# Limiting epitaxial thickness from a critical roughness

I treat growth on a nominally flat (001) surface as random deposition smoothed by surface diffusion. $R$ is the mean growth rate in length per time, $\Omega$ the volume per deposited atom, and $\delta h=h-Rt$ the height fluctuation. The roughness $w$ is defined by $w^2=\langle\delta h^2\rangle$.

My premises are these:

- The surface starts flat, is laterally unbounded and has small slopes.
- Atoms are incorporated independently of one another.
- Diffusion carries a volume current per unit length $\mathbf j=K\nabla(\nabla^2h)$, with $K$ in length⁴ per time.
- Crystalline growth fails when $w$ first reaches a critical value $w_c$.

Volume conservation then gives

$$\partial_t\,\delta h=-K\nabla^4\delta h+\eta ,$$

where $\eta$ is the shot noise of the deposition.

## Problem 1. How strong is the shot noise?

Find the correlation function of $\eta$ from the statistics of independent arrivals.

**Solution.** The number $N$ of atoms arriving on an area $A$ during a time $\tau$ is Poisson distributed, with mean and variance $RA\tau/\Omega$. Each atom raises the mean height of the area by $\Omega/A$, so without diffusion the variance of that mean height is

$$\frac{\Omega^2}{A^2}\,\frac{RA\tau}{\Omega}=\frac{\Omega R\tau}{A}.$$

White noise of strength $D$ averaged over $A$ and integrated over $\tau$ has variance $D\tau/A$. Hence $D=\Omega R$ and

$$\langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=\Omega R\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t').$$

## Problem 2. What is the roughness spectrum?

With the convention $w^2=\int \frac{d^2q}{(2\pi)^2}\,S(q,t)$, find $S(q,t)$.

**Solution.** In Fourier space $\nabla^4$ becomes $q^4$. Starting from a flat surface,

$$\delta h_{\mathbf q}(t)=\int_0^t e^{-Kq^4(t-t')}\,\eta_{\mathbf q}(t')\,dt'.$$

Squaring and averaging, the delta function in time removes one of the two time integrals:

$$S(q,t)=\Omega R\int_0^t e^{-2Kq^4(t-t')}dt'=\Omega R\,\frac{1-e^{-2Kq^4t}}{2Kq^4}.$$

For $2Kq^4t\ll1$ this tends to $\Omega Rt$, the unsmoothed shot noise. For $2Kq^4t\gg1$ it tends to the stationary value $\Omega R/(2Kq^4)$.

## Problem 3. How does the roughness grow?

Integrate the spectrum over all wavevectors.

**Solution.** The angular integral gives $2\pi$. With $u=q^2$, so that $q\,dq=du/2$,

$$w^2=\frac{\Omega R}{8\pi K}\int_0^\infty\frac{1-e^{-2Ktu^2}}{u^2}\,du .$$

Setting $v=u\sqrt{2Kt}$ takes out a factor $\sqrt{2Kt}$. Integration by parts does the rest, because the boundary terms vanish:

$$\int_0^\infty\frac{1-e^{-v^2}}{v^2}\,dv=2\int_0^\infty e^{-v^2}dv=\sqrt\pi .$$

Therefore

$$w^2=\frac{\Omega R}{8\pi K}\sqrt{2\pi Kt},\qquad w^4=\frac{\Omega^2R^2t}{32\pi K}.$$

The roughness rises as $t^{1/4}$. At a fixed time it falls as $K^{-1/4}$.

## Problem 4. At what thickness does growth fail?

Find the limiting thickness $h_{\rm epi}$, its dependence on rate and its activation energy.

**Solution.** I put $t=h/R$ into the last result:

$$w^4=\frac{\Omega^2Rh}{32\pi K}.$$

This increases steadily with $h$, so $w$ reaches $w_c$ once, at

$$\boxed{h_{\rm epi}=\frac{32\pi K w_c^4}{\Omega^2R}}$$

If $K$ and $w_c$ do not depend on $R$, then $h_{\rm epi}\propto1/R$.

For the temperature dependence I define the activation energy of any quantity $X$ as $E_X=-d\ln X/d\beta$, with $\beta=1/(k_BT)$. At constant $\Omega$, the logarithm of the boxed formula gives

$$E_h=E_K+4E_{w_c}-E_R .$$

So $h_{\rm epi}$ has the activation energy of $K$ if $w_c$ is independent of temperature and the growth rate is held fixed as the temperature changes. If the precursor flow is held instead and $R$ is thermally activated, $E_R$ has to be subtracted.

## Problem 5. What does hydrogen do to the two scaling laws?

Suppose each deposited silicon atom brings $n$ hydrogen atoms to the surface, and all of them leave by first-order desorption with rate constant $k_d$. Let the hydrogen coverage $\theta$ reduce smoothing as $K=K_0(1-\theta)$, with $K_0$ independent of $R$. Find the new dependence on rate and temperature at constant $w_c$.

**Solution.** With $N_s$ adsorption sites per area, the steady hydrogen balance is

$$\frac{nR}{\Omega}=k_dN_s\theta\quad\Rightarrow\quad\theta=\frac{R}{R_H},\qquad R_H=\frac{k_dN_s\Omega}{n}.$$

The model requires $R<R_H$. I take the coverage to be steady from the start of growth, so $K$ is constant during a run and the boxed formula applies:

$$h_{\rm epi}=\frac{32\pi K_0w_c^4}{\Omega^2}\left(\frac1R-\frac1{R_H}\right).$$

Differentiation at fixed temperature gives

$$\frac{\partial\ln h_{\rm epi}}{\partial\ln R}=-\frac{1}{1-\theta}.$$

The fall with rate is steeper than $1/R$ at any nonzero coverage, since faster growth also leaves more hydrogen on the surface.

For the temperature dependence let $k_d\propto e^{-\beta E_d}$ with a constant prefactor. At fixed $R$ the coverage then varies as $e^{\beta E_d}$, and

$$E_h=E_{K_0}+\frac{\theta}{1-\theta}\,E_d .$$

This is still the activation energy of the full $K$, as Problem 4 demands. It exceeds that of $K_0$ because heating also uncovers the surface.

## Problem 6. What follows for growth at 300 °C and 1 nm/min?

Apply the result to a model of partly hydrogenated Si(001), and check the small-slope premise and the unbounded wavevector integral.

**Solution.** The temperature is 573.15 K and the rate is $R=$ 0.0167 nm/s. The remaining inputs are assumed parameters, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| atomic volume $\Omega$ | 0.02 nm³ |
| critical roughness $w_c$ | 0.3 nm |
| smoothing coefficient without hydrogen $K_0$ | 0.004 nm⁴/s |
| hydrogen coverage $\theta$ | 0.4 |
| activation energy $E_{K_0}$ | 1.0 eV |
| desorption energy $E_d$ | 2.0 eV |

**Thickness.** The coverage lowers the smoothing coefficient to $K=K_0(1-\theta)=$ 0.00240 nm⁴/s. The boxed formula gives

$h_{\rm epi}=$ 293 nm,

reached after 1.76 × 10⁴ s of growth.

**Short-wave cutoff.** Atoms have a finite size, so I test a cutoff at $Q=\pi/\Omega^{1/3}$. Because $1-e^{-2Ktu^2}<1$, the part of $w^2$ beyond $Q$ is less than $\Omega R/(8\pi KQ^2)$. As a fraction of the full $w^2$ it is less than

$$\frac{1}{Q^2\sqrt{2\pi Kt}} ,$$

which is 4.6 × 10⁻⁴ at the limiting thickness.

**Slopes.** The mean-square slope is the integral of $q^2S$. With the same cutoff and $s=2Kq^4t$,

$$\langle|\nabla h|^2\rangle=\frac{\Omega R}{16\pi K}\int_0^{X}\frac{1-e^{-s}}{s}\,ds,\qquad X=2KQ^4t .$$

The integrand is less than 1 and also less than $1/s$. For $X>1$ I use the first bound up to $s=1$ and the second beyond it:

$$\langle|\nabla h|^2\rangle<\frac{\Omega R}{16\pi K}\,(1+\ln X).$$

At the limiting thickness the right side is 0.042. This meets the criterion I set for small slopes, a mean-square slope below 1/10.

**Rate.** The local exponent $\partial\ln h_{\rm epi}/\partial\ln R$ is −1.67. If I halve the rate at the same temperature, the coverage halves too, and the limiting thickness becomes 782 nm. That is a gain by a factor of 2.67, whereas a rate-independent $K$ would give a factor of 2.

With hydrogen the limiting thickness falls faster with rate than the hydrogen-free law $h_{\rm epi}\propto1/R$, as the plot shows for 300 °C, $w_c=$ 0.3 nm and $K_0=$ 0.004 nm⁴/s. The two curves nearly merge in slow growth and separate ever more strongly towards $R_H=$ 2.50 nm/min, where the model's limiting thickness goes to zero.

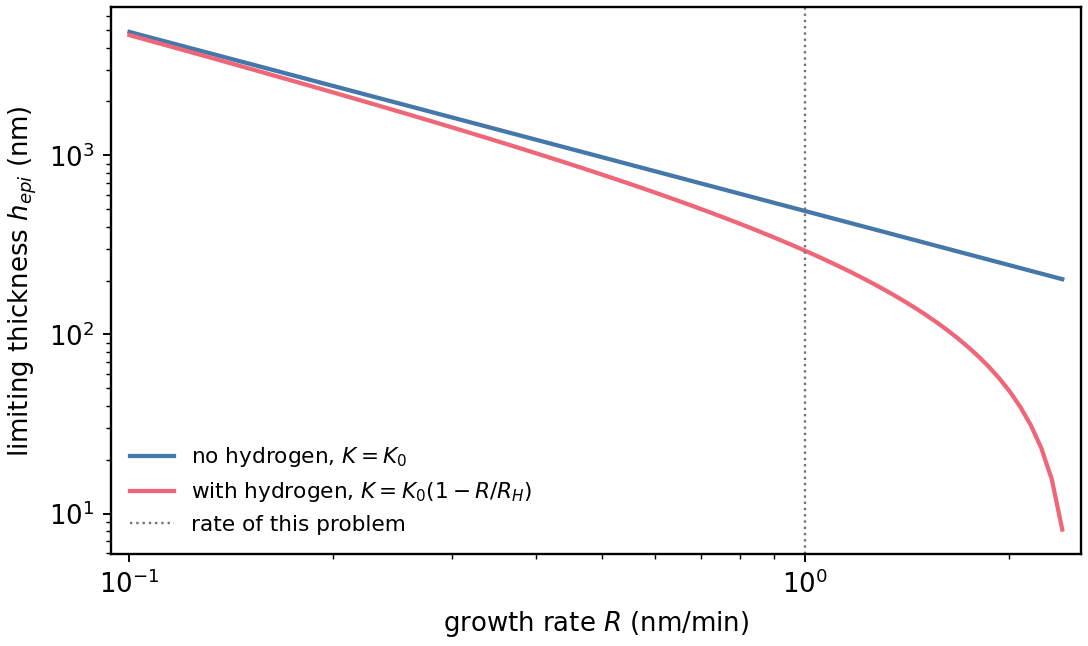

**Temperature.** At fixed rate the local activation energy is $E_h=$ 2.33 eV. Since $d\beta=-dT/(k_BT^2)$,

$$\frac{\partial\ln h_{\rm epi}}{\partial T}=\frac{E_h}{k_BT^2},$$

which is 8.24 % per kelvin at the growth temperature. In this model both slower growth and a warmer surface extend the crystalline thickness.